\section*{Melting-point scaling of diffusion-limited electromigration life}

Let two metal lines have melting temperatures $T_{m1}$ and $T_{m2}$, with $T_{m2}>T_{m1}$. If the activation energy for atomic transport is the same multiple of $kT_m$ in both, their electromigration lifetimes can be compared through the two melting temperatures. Two questions are answered here: how the lifetimes compare at one temperature, and at which two temperatures they are equal. The second answer depends on whether the driving force itself is held fixed or its ratio to the temperature is.

\subsection*{Premises and conventions}

Temperatures are absolute, $k$ is the Boltzmann constant, and $\ln$ is the natural logarithm. The $x$ axis points along the atomic drift, so the force $F$ and the drift velocity $v$ are positive.

\begin{enumerate}
\item An atom moves along the line by uncorrelated jumps of length $a$. Without a force, the jump rate in each direction is
\begin{equation}
\Gamma=\nu\exp\left(-\frac{E}{kT}\right),
\label{eq:rate}
\end{equation}
where $\nu$ does not depend on temperature. The energy $E$ covers the whole event, including the formation of a vacancy if the jump needs one.
\item The current exerts a uniform force $F=|Z^*|e\rho j$ on each atom. Here $Z^*$ is the effective charge number, $e$ the elementary charge, $\rho$ the resistivity and $j$ the current density. The force is weak: $Fa\ll kT$.
\item One end of the line is blocked, so that no atoms arrive there to replace those that leave. A void grows from this end across the full cross-section, and the line fails when the void length reaches $\ell$. Backflow driven by mechanical stress is left out of the model.
\item The activation energy follows the melting temperature,
\begin{equation}
E=gkT_m,
\label{eq:scaling}
\end{equation}
with the same dimensionless constant $g>1$ for both metals.
\item The quantities $a$, $\nu$ and $\ell$ are equal for both metals. The force $F$ is also equal, except where another condition on it is stated.
\end{enumerate}

Equal force means an equal product $|Z^*|\rho j$. If $|Z^*|\rho$ differs between the lines, their current densities must differ in the inverse ratio.

\subsection*{Step 1: from jumps to drift velocity}

Let the saddle point lie midway between two sites. On the way to it, the force does work $Fa/2$ on an atom jumping forward and $-Fa/2$ on an atom jumping backward. The forward barrier is therefore $E-Fa/2$ and the backward barrier is $E+Fa/2$. The mean velocity is the jump length times the difference of the two rates:
\begin{equation}
v=a\Gamma\left(e^{Fa/2kT}-e^{-Fa/2kT}\right)
=2a\Gamma\sinh\left(\frac{Fa}{2kT}\right).
\label{eq:sinh}
\end{equation}
For a weak force, $\sinh z$ is replaced by its first-order term $z$, which gives
\begin{equation}
v=\frac{\Gamma a^2F}{kT}.
\label{eq:drift}
\end{equation}

The product $\Gamma a^2$ is the diffusion coefficient $D$. To see this, set $F=0$ and follow the mean square displacement from the starting point. Jumps to the right and to the left change it at the rate
\begin{equation}
\frac{d\langle x^2\rangle}{dt}
=\Gamma\left\langle(x+a)^2-x^2\right\rangle
+\Gamma\left\langle(x-a)^2-x^2\right\rangle
=2\Gamma a^2.
\end{equation}
In one dimension $D$ is defined by $\langle x^2\rangle=2Dt$, so $D=\Gamma a^2$. Equation (\ref{eq:drift}) is thus the Nernst--Einstein form $v=DF/kT$. The factor $1/T$ in it comes from the force bias and is separate from the Arrhenius factor in $D$.

\subsection*{Step 2: from drift velocity to lifetime}

Let $\Omega$ be the volume per atom. The atomic flux leaving the blocked end is $v/\Omega$, in atoms per area and time. Each departing atom adds a volume $\Omega$ to the void, so the void length grows at the rate $\Omega(v/\Omega)=v$. This rate is constant at fixed temperature and force, and the lifetime is
\begin{equation}
t=\frac{\ell}{v}=\frac{kT\ell}{\Gamma a^2F}.
\end{equation}
Inserting equations (\ref{eq:rate}) and (\ref{eq:scaling}) gives
\begin{equation}
t=BT\exp\left(\frac{gT_m}{T}\right),
\qquad
B=\frac{k\ell}{\nu a^2F}.
\label{eq:life}
\end{equation}
With equal forces, $B$ is the same for both lines and at all operating temperatures considered.

\subsection*{Step 3: lifetimes at the same temperature}

Write equation (\ref{eq:life}) for each metal at the common temperature $T$ and divide. The factor $BT$ cancels, leaving
\begin{equation}
\boxed{\frac{t_2}{t_1}=\exp\left[\frac{g(T_{m2}-T_{m1})}{T}\right]}
\label{eq:ratio}
\end{equation}
The line with the higher melting temperature lives longer, and its advantage shrinks as $T$ rises.

The logarithm of the ratio is proportional to $g$. Raising $g$ by one therefore multiplies the ratio by $\exp[(T_{m2}-T_{m1})/T]$. This factor shows how strongly an uncertainty in $g$ enters the comparison.

\subsection*{Step 4: lifetimes at the same fraction of the melting temperature}

Define the melting-temperature ratio
\begin{equation}
r=\frac{T_{m2}}{T_{m1}}>1.
\end{equation}
Operate line 1 at $T_1$ and line 2 at $rT_1$. Both then have the same value of $T/T_m$, and their exponentials in equation (\ref{eq:life}) are equal. The linear factors remain:
\begin{equation}
\frac{t_2(rT_1)}{t_1(T_1)}=\frac{BrT_1}{BT_1}=r.
\label{eq:homologous}
\end{equation}
At equal force, line 2 still lives $r$ times as long. The temperature ratio $r$ therefore does not give equal lifetimes when the force is fixed.

It does so when $F/T$ is fixed. By equation (\ref{eq:life}), the factor in front of the exponential is $BT=(k\ell/\nu a^2)(T/F)$. If $F_2/T_2=F_1/T_1$, this factor is equal for both lines, and equal lifetime requires equal exponents:
\begin{equation}
\boxed{\frac{T_2}{T_1}=\frac{T_{m2}}{T_{m1}}
\qquad\mbox{for}\qquad \frac{F_2}{T_2}=\frac{F_1}{T_1}}
\label{eq:simple}
\end{equation}
The force on line 2 is then $r$ times the force on line 1. This larger force removes the factor $r$ found in equation (\ref{eq:homologous}).

\subsection*{Step 5: equal lifetimes at equal force}

Return to $F_2=F_1$. Equal lifetimes now require
\begin{equation}
T_2\exp\left(\frac{gT_{m2}}{T_2}\right)
=T_1\exp\left(\frac{gT_{m1}}{T_1}\right).
\label{eq:equal}
\end{equation}
To find out when this has a solution, differentiate the logarithm of equation (\ref{eq:life}):
\begin{equation}
\frac{d\ln t}{dT}=\frac{1}{T}-\frac{gT_m}{T^2}
=\frac{T-gT_m}{T^2}.
\end{equation}
Since $g>1$, this is negative throughout the solid range $0<T<T_m$. As $T_2$ rises from zero to $T_{m2}$, the left side of equation (\ref{eq:equal}) falls steadily from infinity to $T_{m2}e^g$. There is thus one solution below the melting temperature of line 2, provided that
\begin{equation}
T_1\exp\left(\frac{gT_{m1}}{T_1}\right)>T_{m2}e^g.
\label{eq:exist}
\end{equation}

Introduce the exponents $y_1=gT_{m1}/T_1$ and $y_2=gT_{m2}/T_2$. Both exceed one because both lines are solid and $g>1$. Taking logarithms in equation (\ref{eq:equal}) and substituting $T_i=gT_{mi}/y_i$ gives
\begin{equation}
y_2-\ln y_2=y_1-\ln y_1-\ln r.
\label{eq:y}
\end{equation}
Once $y_2$ is found from this equation, the required temperature follows from
\begin{equation}
\boxed{\frac{T_2}{T_1}=r\,\frac{y_1}{y_2}
\qquad\mbox{for}\qquad F_2=F_1}
\label{eq:exact}
\end{equation}

The direction of the correction can be read off without solving for $y_2$. The function $y-\ln y$ has derivative $1-1/y$ and rises for $y>1$. The right side of equation (\ref{eq:y}) is smaller than $y_1-\ln y_1$ because $r>1$, so $y_2<y_1$. Hence $T_2>rT_1$.

A lower bound follows by rearranging equation (\ref{eq:y}):
\begin{equation}
y_1-y_2=\ln r+\ln\frac{y_1}{y_2}>\ln r.
\end{equation}
Thus $y_2<y_1-\ln r$, and equation (\ref{eq:exact}) gives
\begin{equation}
T_2>\frac{rT_1}{1-(\ln r)/y_1}.
\label{eq:bound}
\end{equation}

\subsection*{Numerical illustration: tungsten against copper at 500 K}

Two model metal lines take the roles of copper (line 1) and tungsten (line 2). Their assumed melting temperatures are $T_{m1}=$ 1400 K and $T_{m2}=$ 3700 K, and the assumed common constant is $g=$ 10. The numbers below are results of this model, not measured properties of either metal.

Equation (\ref{eq:scaling}) gives activation energies of 1.21 eV for line 1 and 3.19 eV for line 2. With both lines at 500 K, equation (\ref{eq:ratio}) has the exponent 46, and the lifetime ratio is
\begin{equation}
\frac{t_2}{t_1}=\mbox{9.50 \times 10^{19}}.
\end{equation}
This corresponds to 20.0 powers of ten. Raising $g$ by one would multiply the ratio by a further factor of 99.5.

For equal lifetimes, keep line 1 at 500 K. The melting-temperature ratio is $r=$ 2.643, and the exponent of line 1 is $y_1=$ 28. Condition (\ref{eq:exist}) is met. Solving equation (\ref{eq:y}) gives $y_2=$ 26.99. The operating temperatures of line 2 are then:

\begin{center}
\begin{tabular}{lcc}
\hline
Condition on the force & $T_2$ (K) & $T_2/T_1$ \\
\hline
$F_2/T_2=F_1/T_1$, equation (\ref{eq:simple}) & 1321 & 2.643 \\
$F_2=F_1$, equation (\ref{eq:exact}) & 1371 & 2.742 \\
\hline
\end{tabular}
\end{center}

At equal force, line 2 can therefore run 49.4 K hotter than the melting-temperature ratio alone gives, with the same lifetime as line 1 at 500 K. The lower bound (\ref{eq:bound}) is 1369 K, which the solution exceeds.

Step 5 is illustrated by plotting the temperature ratio $T_2/T_1$ for equal lifetimes against $T_1$, with $T_{m1}=$ 1400 K, $T_{m2}=$ 3700 K and $g=$ 10 held fixed. At equal force the ratio lies above $r$ and rises with $T_1$, from 2.742 at 500 K, while at equal $F/T$ it stays at $r$. The lower bound (\ref{eq:bound}) rises too and remains below the equal-force solution.

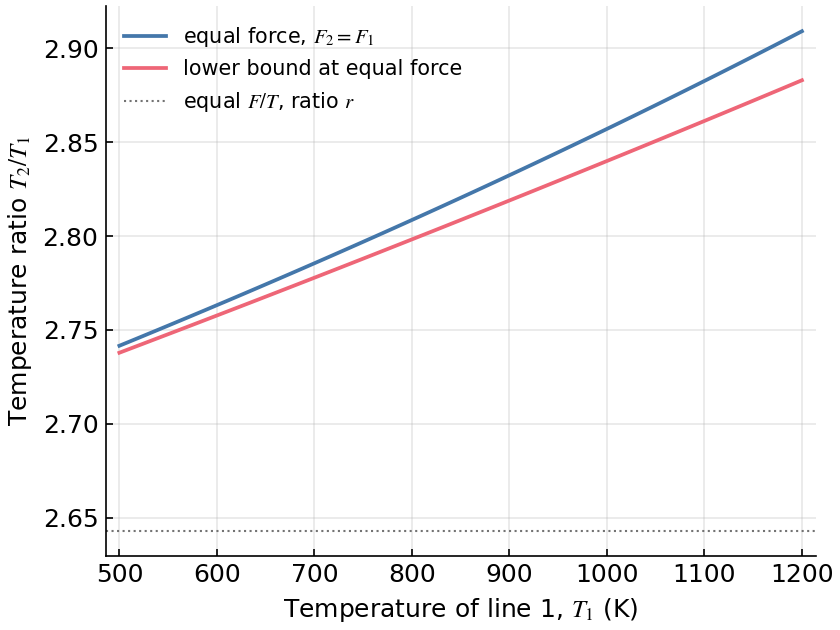

